# Appendix A. The DFT+U total energy as a function of U

## A.1 Premises and conventions

**P1 (states).** The electrons are at zero temperature, with collinear spins $\sigma$ and fixed nuclei. Their state is a one-particle density matrix $\gamma=(\gamma^\uparrow,\gamma^\downarrow)$, a Hermitian operator with $0\le\gamma\le1$ and $\mathrm{Tr}\,\gamma=N$. The set $\mathcal D$ of admissible $\gamma$ does not depend on $U$. For a crystal, energies, traces and sums over sites are taken per cell or per formula unit.

**P2 (projectors).** Each Hubbard site $I$ carries localised orbitals $\phi^I_m$ that are orthonormal on that site and do not depend on $U$. The occupation matrices are

$$n^{I\sigma}_{mm'}=\langle\phi^I_m|\gamma^\sigma|\phi^I_{m'}\rangle. \tag{1}$$

The total number of Hubbard spin orbitals, that is, of triples $(I,\sigma,m)$, is $M$.

**P3 (functional).** The energy functional has the rotationally invariant Dudarev form

$$\mathcal E[\gamma;U]=E_0[\gamma]+U\,Q[\gamma],\qquad Q[\gamma]=\frac12\sum_{I\sigma}\mathrm{Tr}\big[n^{I\sigma}(1-n^{I\sigma})\big]. \tag{2}$$

Here $U\ge0$ is the effective Hubbard parameter ($U-J$ in the two-parameter notation), common to all Hubbard sites. The term $E_0$ is the energy of the underlying functional, including the nuclear repulsion, and does not contain $U$. The dimensionless quantity $Q$ is called the penalty, and $UQ$ is the Hubbard energy.

**P4 (ground state).** For each $U$ the functional attains its global minimum on $\mathcal D$:

$$E(U)=\min_{\gamma\in\mathcal D}\mathcal E[\gamma;U]=\mathcal E[\gamma_U;U]. \tag{3}$$

If several minimisers exist, $\gamma_U$ is any one of them. We write $Q(U)=Q[\gamma_U]$.

## A.2 The range of the penalty

Take a unit vector $v$ in the orbital space of one site and form $|\chi\rangle=\sum_m v_m|\phi^I_m\rangle$. By P2 this state is normalised. Equation (1) gives $v^\dagger n^{I\sigma}v=\langle\chi|\gamma^\sigma|\chi\rangle$, which lies between 0 and 1 by P1. The eigenvalues $\lambda_k$ of the Hermitian occupation matrices therefore lie in $[0,1]$. Evaluating each trace in the eigenbasis of its matrix gives

$$Q=\frac12\sum_{k=1}^{M}\lambda_k(1-\lambda_k)=\frac M8-\frac12\sum_{k=1}^{M}\Big(\lambda_k-\frac12\Big)^2. \tag{4}$$

The first form is a sum of non-negative terms, and the second subtracts non-negative terms from $M/8$. Hence

$$0\le Q[\gamma]\le \frac M8. \tag{5}$$

The lower bound is reached when every $\lambda_k$ is 0 or 1, and the upper bound when every $\lambda_k$ is $1/2$.

To identify what makes $Q$ positive, let $P$ be the projector on the orbitals of one site and drop the spin label. Then $n=P\gamma P$. Inserting $1=P+(1-P)$ between the two factors of $\gamma^2$ gives $P\gamma^2P=n^2+P\gamma(1-P)\gamma P$, and so

$$\mathrm{Tr}[n(1-n)]=\mathrm{Tr}\big[P(\gamma-\gamma^2)P\big]+\big\|(1-P)\gamma P\big\|^2, \tag{6}$$

where $\|X\|^2=\mathrm{Tr}\,X^\dagger X$. The first term comes from fractional occupation of the one-electron states. The second comes from the matrix elements of $\gamma$ between the site and the rest of the system. An insulator with $\gamma^2=\gamma$ thus has a positive penalty whenever its occupied states hybridise the Hubbard orbitals with other orbitals, in the sense that $(1-P)\gamma P\ne0$.

## A.3 The slope from stationarity

In this section $E_0$ is taken to be differentiable, and we follow a branch of self-consistent solutions whose orbitals and occupations are differentiable in $U$. By the cyclic property of the trace, the variation of the penalty is

$$\delta Q=\sum_{I\sigma}\mathrm{Tr}\Big[\Big(\frac12-n^{I\sigma}\Big)\delta n^{I\sigma}\Big]. \tag{7}$$

Define the Kohn–Sham Hamiltonian by $\delta\mathcal E=\mathrm{Tr}[H\,\delta\gamma]$, and define $H_0$ in the same way from $E_0$. Equations (1) and (7) give

$$H^\sigma=H_0^\sigma+U\sum_{I,m,m'}|\phi^I_m\rangle\Big(\frac12\delta_{mm'}-n^{I\sigma}_{mm'}\Big)\langle\phi^I_{m'}|. \tag{8}$$

A self-consistent solution has the form $\gamma=\sum_i f_i|\psi_i\rangle\langle\psi_i|$, where $i$ includes spin, the $\psi_i$ are orthonormal and $H\psi_i=\varepsilon_i\psi_i$. Stationarity with respect to the occupations at fixed $N$ puts every level with $0<f_i<1$ at one chemical potential $\mu$.

The energy depends on $U$ explicitly, through the factor in Eq. (2), and implicitly, through $\gamma$. The projectors contribute no derivative, by P2. The chain rule gives

$$\frac{dE}{dU}=Q+\mathrm{Tr}\Big[H\frac{d\gamma}{dU}\Big]=Q+\sum_i f_i\varepsilon_i\frac{d}{dU}\langle\psi_i|\psi_i\rangle+\sum_i\varepsilon_i\frac{df_i}{dU}. \tag{9}$$

The first sum vanishes because the orbitals stay normalised. In the second sum, an occupation equal to 0 or 1 is at an end of its allowed range, so its derivative vanishes at any interior point of the branch. The remaining levels have $\varepsilon_i=\mu$, and the sum equals $\mu\,dN/dU=0$. Therefore

$$\boxed{\frac{dE}{dU}=Q(U)=\frac12\sum_{I\sigma}\mathrm{Tr}\big[n^{I\sigma}(1-n^{I\sigma})\big]\ge0.} \tag{10}$$

This is the Hellmann–Feynman theorem for the parameter $U$, with the sign supplied by Eq. (5). The occupation matrices in it are the self-consistent ones at the given $U$. Since the argument used stationarity and not minimality, Eq. (10) also holds along a differentiable metastable branch, with the energy and penalty of that branch.

## A.4 Monotonicity and concavity from the minimum principle

The results of this section follow from P1–P4 with no assumption of differentiability. For fixed $\gamma$, the functional (2) is a straight line in $U$. The minimiser at $U$ is an admissible trial state at any other value $U'$, because $\mathcal D$ is the same for both. Hence

$$E(U')\le\mathcal E[\gamma_U;U']=E(U)+(U'-U)\,Q(U). \tag{11}$$

In particular, $E(0)+UQ(0)$, the energy obtained by adding the Hubbard term to the $U=0$ state without relaxing it, is an upper bound on $E(U)$.

Now take $U_2>U_1$. Apply Eq. (11) first with $(U,U')=(U_1,U_2)$ and then with the two exchanged. Division by $U_2-U_1$ gives

$$Q(U_2)\le\frac{E(U_2)-E(U_1)}{U_2-U_1}\le Q(U_1). \tag{12}$$

**Monotonicity.** Equations (5) and (12) together give

$$0\le E(U_2)-E(U_1)\le\frac M8\,(U_2-U_1). \tag{13}$$

The energy is thus continuous and non-decreasing. If $Q(U_2)>0$, Eq. (12) makes the increase strict. If $Q(U_1)=0$, the energy is constant for all $U\ge U_1$. The outer members of Eq. (12) also show that $Q(U)$ is non-increasing. By Eq. (4), the summed squared distance of the occupation eigenvalues from $1/2$ cannot fall as $U$ grows.

**Concavity.** Let $U=wU_1+(1-w)U_2$ with $0\le w\le1$. Linearity of the functional in $U$, followed by the minimum principle at $U_1$ and at $U_2$, gives

$$E(U)=w\,\mathcal E[\gamma_U;U_1]+(1-w)\,\mathcal E[\gamma_U;U_2]\ge wE(U_1)+(1-w)E(U_2). \tag{14}$$

This is the definition of a concave function. No convexity of $E_0$ as a functional of $\gamma$ was needed.

**Integral form.** Divide $[U_1,U_2]$ into subintervals of length at most $h$, apply Eq. (12) to each, multiply by its length and add. The difference $E(U_2)-E(U_1)$ then lies between the lower and upper Riemann sums of the monotonic function $Q(U)$. These sums differ by at most $hM/8$, so the limit $h\to0$ yields

$$E(U_2)-E(U_1)=\int_{U_1}^{U_2}Q(U)\,dU. \tag{15}$$

Wherever $Q(U)$ is continuous, differentiation of Eq. (15) returns Eq. (10). A monotonic function has at most countably many discontinuities. At such a point the left and right derivatives of $E$ are the left and right limits of $Q$, so $E$ has a kink at which its slope drops.

Equation (12) is a necessary condition on ground states. If two solutions obtained under P1–P3 violate it, at least one of them is not the global minimum at its value of $U$.

**Relaxed structures.** Let the nuclear coordinates and cell vectors join $\gamma$ as variables of the minimisation. Suppose that their allowed range, and the rule that attaches the orbitals $\phi^I_m$ to a geometry, do not depend on $U$, and that the minimum is attained. The functional is still linear in $U$ at fixed variables, so Eqs. (11)–(15) hold for the relaxed energy. They also hold for the enthalpy at fixed pressure $p$, since the added term $pV$, with $V$ the volume, does not contain $U$.

## A.5 The curvature on a smooth branch

Describe the states near a minimum by independent real coordinates $x$ that respect the constraints, and let $E_0(x)$ and $Q(x)$ be twice continuously differentiable. Define the gradient $g_a=\partial Q/\partial x_a$ and the Hessian $K_{ab}=\partial^2\mathcal E/\partial x_a\partial x_b$, and assume that $K$ is positive definite. The stationarity condition is

$$\frac{\partial E_0}{\partial x_a}+U\frac{\partial Q}{\partial x_a}=0.$$

By the implicit function theorem it defines a differentiable branch $x(U)$. Differentiating the condition along the branch gives $K\,dx/dU+g=0$. Equation (10) gives $d^2E/dU^2=g^{\mathsf T}dx/dU$, and therefore

$$\frac{d^2E}{dU^2}=-g^{\mathsf T}K^{-1}g\le0. \tag{16}$$

The curvature arises from the relaxation of the state, and it vanishes when $g=0$. Equation (16) shows that the energy is concave along each smooth branch of non-degenerate local minima, whether or not that branch is the ground state.

## A.6 Reaction energies at a common U

Consider a balanced reaction among systems $j$, with stoichiometric coefficients $\nu_j$ that are positive for products and negative for reactants. Let all systems be treated with the same underlying functional, the same rule for the projectors and the same $U$. The reaction energy is $\Delta E(U)=\sum_j\nu_jE_j(U)$. Applying Eq. (10) to each term, at a value of $U$ where none has a kink, gives

$$\boxed{\frac{d\,\Delta E}{dU}=\Delta Q(U)=\sum_j\nu_jQ_j(U).} \tag{17}$$

The slope is the penalty of the products minus that of the reactants. A system without Hubbard sites has $Q_j=0$ and does not contribute. Equation (15) gives the integrated form, which remains valid across kinks:

$$\Delta E(U)=\Delta E(0)+\int_0^U\Delta Q(U')\,dU'. \tag{18}$$

The coefficients $\nu_j$ have both signs, and reversing the reaction reverses both the slope and the curvature of $\Delta E$. The signs in Eqs. (10) and (16) therefore do not carry over to reaction energies.

For a transformation between polymorphs, $A\to B$, with energies per formula unit, $\Delta E=E_B-E_A$ and $\Delta Q=Q_B-Q_A$. Raising $U$ favours the phase with the smaller penalty. The two phases are degenerate at a value $U^*$ for which

$$\int_0^{U^*}\Delta Q(U)\,dU=-\Delta E(0). \tag{19}$$

If both phases are rigid, with volumes per formula unit that differ by $\Delta v=v_B-v_A\neq0$, their enthalpy difference is $\Delta E+p\,\Delta v$. It vanishes at the coexistence pressure $p_c$, which obeys

$$p_c(U)=-\frac{\Delta E(U)}{\Delta v},\qquad \frac{dp_c}{dU}=-\frac{\Delta Q(U)}{\Delta v}. \tag{20}$$

## A.7 Energies at different U

Suppose that phase $A$ is evaluated at $U_A$ and phase $B$ at $U_B$. Adding and subtracting $E_B(U_A)$ and using Eq. (15) gives

$$E_B(U_B)-E_A(U_A)=\Delta E(U_A)+\int_{U_A}^{U_B}Q_B(U)\,dU. \tag{21}$$

The last term involves the whole penalty of $B$, whereas a common change of $U$ acts through the difference $\Delta Q$. It survives when $A$ and $B$ are the same phase. If the penalty is positive, the mixed difference then assigns a non-zero energy to a transformation in which the substance does not change.

The mixed difference also depends on the choice of the energy zero. Consider the functional

$$\tilde{\mathcal E}[\gamma;U]=\mathcal E[\gamma;U]-\frac M8U=E_0[\gamma]-\frac U2\sum_{I\sigma}\mathrm{Tr}\Big[\Big(n^{I\sigma}-\frac12\Big)^2\Big], \tag{22}$$

where the second form follows from Eq. (4). The subtracted term depends neither on $\gamma$ nor on the geometry. The two functionals therefore have the same Hamiltonian (8), the same minimisers and the same forces. They also give the same reaction energies at a common $U$, because a balanced reaction conserves the Hubbard sites and hence $\sum_j\nu_jM_j=0$.

The minimum $\tilde E(U)$ is still concave, since it differs from $E(U)$ by a linear function. Its slope, however, is $Q-M/8\le0$. The increase of the total energy with $U$ thus belongs to the convention of Eq. (2), in which the Hubbard energy vanishes for integer occupations. For two polymorphs with $M$ Hubbard spin orbitals per formula unit,

$$\tilde E_B(U_B)-\tilde E_A(U_A)=E_B(U_B)-E_A(U_A)-\frac M8\,(U_B-U_A). \tag{23}$$

Two functionals that agree on every state and on every reaction energy at a common $U$ disagree on the mixed difference. In this sense total energies at different $U$ are not comparable: their difference requires a rule for the energy zero as a function of $U$, and neither the states nor the reaction energies at a common $U$ fix that rule.

## A.8 Illustration: a model of anatase and rutile TiO₂

**The model.** Phase $A$ stands for anatase and phase $B$ for rutile. Each formula unit is assumed to have one Ti site with $M=$ 10 d spin orbitals, which form equivalent, independent channels. In each channel one d spin orbital couples to one oxygen orbital, and the pair holds one electron. In the basis (d, oxygen), the Hamiltonian and density matrix of a channel are

$$h_0=\begin{pmatrix}\eta&-t\\-t&0\end{pmatrix},\qquad \gamma=\begin{pmatrix}n&s\\s^*&1-n\end{pmatrix},$$

with level separation $\eta>0$ and hopping $t>0$. The energy $E_0$ is the sum of $\mathrm{Tr}[h_0\gamma]$ over the channels plus a constant for each phase. The model satisfies P1–P4.

The condition $0\le\gamma\le1$ requires $|s|^2\le n(1-n)$. The energy of a channel is $\eta n-2t\,\mathrm{Re}\,s+\tfrac12Un(1-n)$, which at fixed $n$ is lowest for $s=\sqrt{n(1-n)}$. Then $\gamma^2=\gamma$, and the penalty comes from the hybridisation term of Eq. (6). Putting $n=(1-\cos\theta)/2$ with $0\le\theta\le\pi$ gives the channel energy and the penalty per formula unit:

$$e(\theta;U)=\frac\eta2(1-\cos\theta)-t\sin\theta+\frac U8\sin^2\theta,\qquad Q=\frac M8\sin^2\theta. \tag{24}$$

For $\theta>\pi/2$, the replacement $\theta\to\pi-\theta$ lowers the first term of $e$ and leaves the others unchanged, so the minimum lies in $[0,\pi/2]$. Inside this interval,

$$\frac{\partial e}{\partial\theta}=\sin\theta\cos\theta\,\Big[\frac{\eta}{2\cos\theta}-\frac{t}{\sin\theta}+\frac U4\Big].$$

The bracket increases strictly from $-\infty$ to $+\infty$. It has a single zero, which is the global minimum and satisfies

$$U=\frac{4t}{\sin\theta}-\frac{2\eta}{\cos\theta}. \tag{25}$$

At $U=0$ this gives $\tan\theta=2t/\eta$ and $e=\eta/2-\sqrt{\eta^2/4+t^2}$. With $\theta_j$ the root of Eq. (25) for phase $j$, the energy per formula unit is

$$E_j(U)=E_j(0)+M\Big[e(\theta_j;U)-\frac{\eta_j}{2}+\sqrt{\frac{\eta_j^2}{4}+t^2}\,\Big]. \tag{26}$$

For one channel at its minimum, $g=\tfrac14\sin\theta\cos\theta$ and $K=(\eta\sin^3\theta+2t\cos^3\theta)/(2\sin\theta\cos\theta)$. Equation (16) becomes

$$\frac{d^2E}{dU^2}=-\frac M8\,\frac{\sin^3\theta\cos^3\theta}{\eta\sin^3\theta+2t\cos^3\theta}<0. \tag{27}$$

**Parameters.** We assume $t=$ 2.0 eV in both phases, $\eta_A=$ 4.0 eV and $\eta_B=$ 4.2 eV. The constants are fixed by $E_A(0)=0$ and an assumed difference $\Delta E(0)=$ 0.10 eV. All energies, penalties and pressures below rest on these assumptions and are results of the model, not properties of TiO₂. Equations (24)–(26) give, per formula unit:

| $U$ (eV) | $E_A$ (eV) | $E_B$ (eV) | $Q_A$ | $Q_B$ | $\Delta E$ (meV) | $\Delta Q$ |
|---|---|---|---|---|---|---|
| 0 | 0 | 0.100 | 0.6250 | 0.5945 | 100.0 | -0.0305 |
| 2 | 1.141 | 1.183 | 0.5166 | 0.4902 | 42.8 | -0.0264 |
| 4 | 2.074 | 2.069 | 0.4193 | 0.3981 | -4.7 | -0.0211 |
| 6 | 2.829 | 2.787 | 0.3387 | 0.3224 | -42.0 | -0.0162 |

**Each phase.** Both energies rise and both penalties fall. Between 2 and 4 eV the chord slope of $E_A$ is 0.4667, which lies between the two end-point penalties, as Eq. (12) requires. At $U=0$, Eq. (27) gives curvatures of −0.0552 eV⁻¹ for $A$ and −0.0538 eV⁻¹ for $B$. The curvature of $\Delta E$ is positive there, although both total energies are concave.

**Order of the phases.** The right side of Eq. (25) decreases with both $\theta$ and $\eta$. Since $\eta_B>\eta_A$, it follows that $\theta_B<\theta_A$ and $\Delta Q<0$ at every $U$. By Eq. (17), $\Delta E$ decreases strictly and has at most one zero. This zero lies at $U^*=$ 3.78 eV, with the anatase model lower in energy below $U^*$ and the rutile model lower above it. Keeping $\Delta Q$ at its $U=0$ value in Eq. (19) would give the smaller value 3.28 eV.

The curve $\Delta E(U)$ bends upward from its tangent at $U=0$ and so reaches zero later, because relaxation of the states reduces $|\Delta Q|$ as $U$ grows. The figure shows both lines for $t=$ 2.0 eV, $\eta_A=$ 4.0 eV, $\eta_B=$ 4.2 eV and $\Delta E(0)=$ 0.10 eV. The tangent $\Delta E(0)+U\,\Delta Q(0)$ is the difference obtained by adding the Hubbard term to the $U=0$ states without relaxing them.

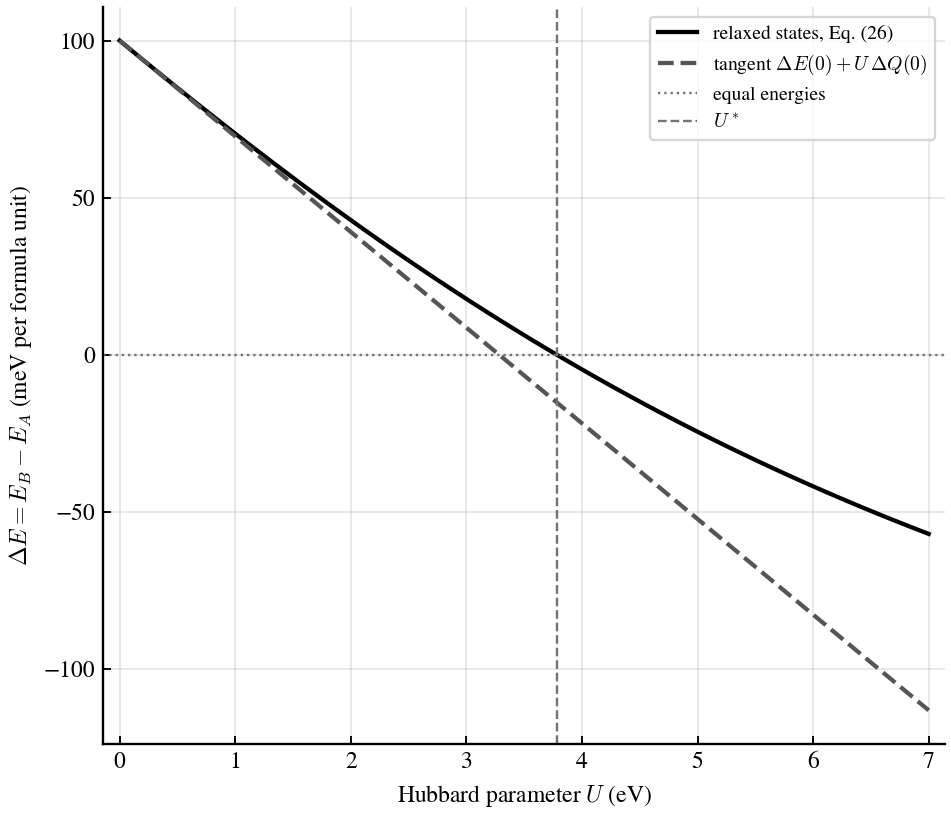

**Coexistence pressure.** We take rigid tetragonal cells of volume $a^2c$ with compiled lattice constants: $a=$ 3.7845 Å and $c=$ 9.5143 Å for anatase (Horn 1972), and $a=$ 4.59308 Å and $c=$ 2.95889 Å for rutile (Burdett 1987). The model cells are assumed to hold 4 and 2 formula units, respectively. Then $v_A=$ 34.07 Å³, $v_B=$ 31.21 Å³ and $\Delta v=$ −2.86 Å³. At $U=0$, Eq. (20) gives $p_c=$ 5.61 GPa and a slope of −1.71 GPa/eV. The coexistence pressure falls to zero at $U^*$.

**Unequal parameters.** At a common $U=$ 6 eV, the rutile model lies lower by 42.0 meV. Now keep $U_A$ at this value and raise $U_B$ to 6.5 eV. The integral in Eq. (21) adds 157 meV, so the mixed difference is 115 meV and places the anatase model lower. With the energy zero of Eq. (22), the same two electronic states give −510 meV by Eq. (23), which places the rutile model lower.